## Plasmon dispersion of a gated channel

A displaced electron sheet oscillates because its charge sets up a restoring field. A nearby gate weakens that field by an amount that depends on the wavelength. A single standing wave gives this dependence in closed form.

### The model

Take a sheet of zero thickness at $z=0$, holding electrons of charge $-q$, effective mass $m$ and equilibrium areal density $n_s$. A barrier of relative permittivity $\varepsilon_b$ fills $0<z<d$, an ideal metal gate at fixed potential lies at $z=d$, and a substrate of relative permittivity $\varepsilon_s$ fills $z<0$. The electrons form a fluid without friction or pressure, the amplitude is small, the permittivities are independent of frequency, and the field is electrostatic. Units are SI, and the potential $\phi$ and sheet charge $\sigma$ denote departures from equilibrium.

Gate and channel have length $L$ and width $W$, and nothing varies along the width. The stack ends at $x=0$ and $x=L$ in reflecting walls, on which the current and the field component $E_x$ vanish.

### One mode

Describe the electron displacement along $x$ by one basis function,

$$u(x,t)=X(t)\sin kx,\qquad k=\frac{j\pi}{L},$$

with $j$ a fixed positive integer. Continuity gives the density change $\delta n=-n_s\,\partial_x u$, so that

$$\sigma=-q\,\delta n=\sigma_0\cos kx,\qquad \sigma_0=qn_skX .$$

The solution of Laplace's equation that meets the wall conditions, vanishes on the gate, decays into the substrate and is continuous at the sheet is

$$\phi=\phi_0\cos kx\times\begin{cases}\sinh k(d-z)/\sinh kd, & 0<z<d,\\ e^{kz}, & z<0.\end{cases}$$

Gauss's law at the sheet, $\sigma=\varepsilon_0[\varepsilon_s\,\partial_z\phi(0^-)-\varepsilon_b\,\partial_z\phi(0^+)]$, then gives $\sigma_0=C\phi_0$, where

$$C(k)=\varepsilon_0k\,[\varepsilon_s+\varepsilon_b\coth kd]. \tag{1}$$

The substrate and the barrier thus act as two capacitances per unit area in parallel.

The kinetic and electrostatic energies are

$$T=\frac{W}{2}\int_0^L mn_s(\partial_t u)^2\,dx=\frac{WL}{4}\,mn_s\dot X^2,$$

$$U=\frac{W}{2}\int_0^L\sigma\,\phi(x,0)\,dx=\frac{WL}{4}\,\frac{q^2n_s^2k^2}{C}\,X^2 .$$

These describe a harmonic oscillator with $\omega^2=q^2n_sk^2/(mC)$, that is,

$$\boxed{\;\omega^2=\frac{q^2n_s\,k}{m\varepsilon_0\,[\varepsilon_s+\varepsilon_b\coth kd]}\;} \tag{2}$$

The force on an electron is $q\,\partial_x\phi=-qk\phi_0\sin kx=-m\omega^2u$. It has the same shape as the displacement, so Newton's law holds at every point and the single basis function is an exact eigenmode of the model.

### Comparison with the general dispersion

On an unbounded channel, let the density change, the velocity $v$ and the sheet potential vary as $e^{i(kx-\omega t)}$ with any $k>0$. The dependence on $z$ is the same as before, so Eq. (1) still applies. Continuity, Newton's law and Gauss's law read

$$\omega\,\delta n=kn_sv,\qquad \omega m v=-qk\phi,\qquad C\phi=-q\,\delta n .$$

Their determinant vanishes when Eq. (2) holds. The one-mode oscillator therefore reproduces the travelling-wave dispersion, with the walls selecting the wavenumbers $j\pi/L$.

Write $\kappa=kd$ and $\rho=\varepsilon_s/\varepsilon_b$. For $\kappa\ll1$ and $\rho\kappa\ll1$, $C$ tends to the parallel-plate value $\varepsilon_0\varepsilon_b/d$ and the wave becomes the linear gated wave,

$$\omega_g=sk,\qquad s^2=\frac{q^2n_sd}{m\varepsilon_0\varepsilon_b}.$$

For $\kappa\gg1$, $\coth\kappa\to1$ and the gate distance drops out, leaving the square-root ungated wave,

$$\omega_u^2=\frac{q^2n_sk}{m\varepsilon_0(\varepsilon_s+\varepsilon_b)}.$$

Dividing Eq. (2) by each limit gives

$$\frac{\omega}{\omega_g}=\frac{1}{\sqrt{\rho\kappa+\kappa\coth\kappa}}=1-\frac{\rho\kappa}{2}+O(\kappa^2),$$

$$\frac{\omega}{\omega_u}=\sqrt{\frac{1+\rho}{\rho+\coth\kappa}}=1-\frac{e^{-2\kappa}}{1+\rho}+O(e^{-4\kappa}).$$

Since $\kappa\coth\kappa>1$ and $\coth\kappa>1$, both limits lie above the true frequency of the model. The ungated limit is approached exponentially, whereas the gated limit has a first-order correction due to the substrate.

### Numbers

Consider a model of an InGaAs transistor channel lying $d=10$ nm below a gate of length $L=100$ nm. Assume $m=0.04\,m_e$, with $m_e$ the free-electron mass, $\varepsilon_b=12$, $\varepsilon_s=13$ and a density $n_s$ of 2 × 10¹² cm$^{-2}$. The following results belong to this model.

The fundamental, $j=1$, has $\kappa=0.314$, and the gated velocity $s$ is 1.15 × 10⁶ m/s. Equation (2) gives $f=\omega/2\pi=4.91$ THz, which the linear law overestimates by 17%. The bracket in Eq. (2) shows why. The linear law replaces it by $\varepsilon_b/\kappa=38.2$, close to the barrier term $\varepsilon_b\coth\kappa=39.4$, but omits the substrate term $\varepsilon_s=13$.

Changing the gate distance at fixed $L$ carries the fundamental from one limit to the other:

| $d$ (nm) | $\kappa$ | $f$ from Eq. (2) (THz) | $\omega_g/2\pi$ (THz) | $\omega_u/2\pi$ (THz) |
|---|---|---|---|---|
| 1 | 0.0314 | 1.79 | 1.82 | 7.12 |
| 10 | 0.314 | 4.91 | 5.76 | 7.12 |
| 30 | 0.942 | 6.57 | 9.97 | 7.12 |
| 100 | 3.14 | 7.11 | 18.2 | 7.12 |

At $d=10$ nm the modes $j=2$ and $j=3$ lie at 1.74 and 2.32 times the fundamental, between the ratios $\sqrt j$ of the ungated wave and $j$ of the gated wave.

The dispersion bends from the linear gated law to the square-root ungated law and stays below both. The figure shows Eq. (2) and its two limits against $\kappa$ on logarithmic axes, for $d=10$ nm and the density and material parameters above. The limits cross at $\kappa=1/(1+\rho)=0.48$, and the first three modes of the channel with $L=100$ nm, marked by vertical lines, fall in the transition around this point.

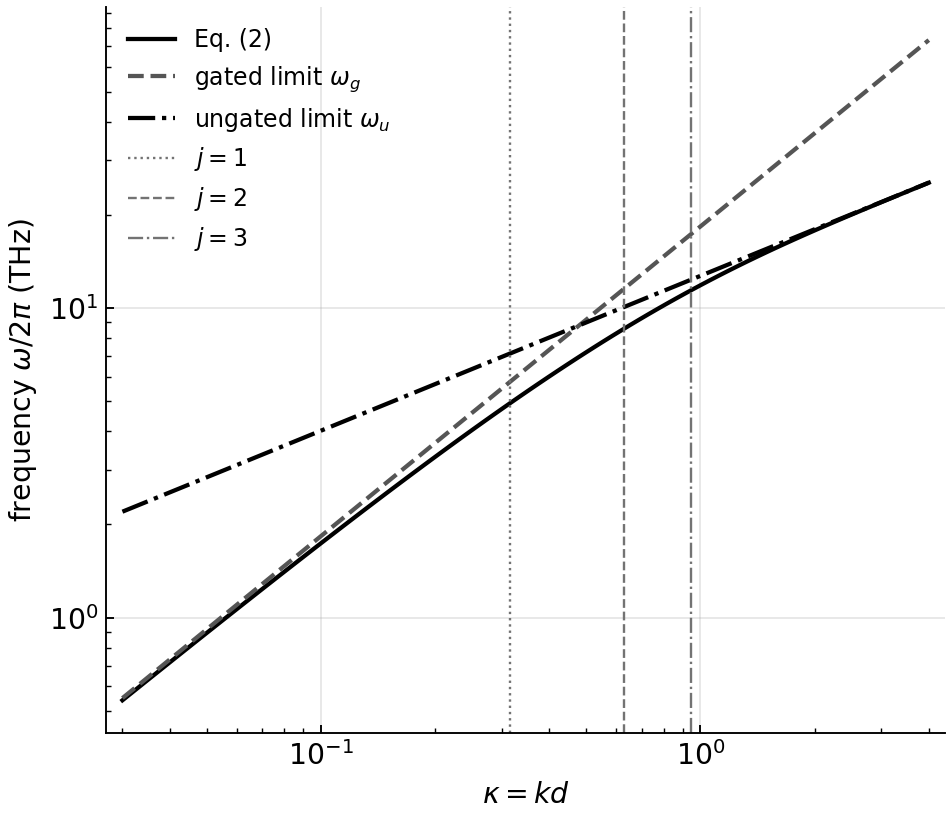

The same oscillator measures the effect of the pressure-free premise. Let the electrons instead form a zero-temperature Fermi gas with two spin states, in local equilibrium, with energy $\pi\hbar^2(n_s+\delta n)^2/2m$ per unit area. The term linear in $\delta n$ integrates to zero, and the quadratic term adds $WL\pi\hbar^2n_s^2k^2X^2/4m$ to $U$. This adds $\pi\hbar^2n_sk^2/m^2$ to Eq. (2) and raises the fundamental at $d=10$ nm from 4.91 THz to 6.11 THz.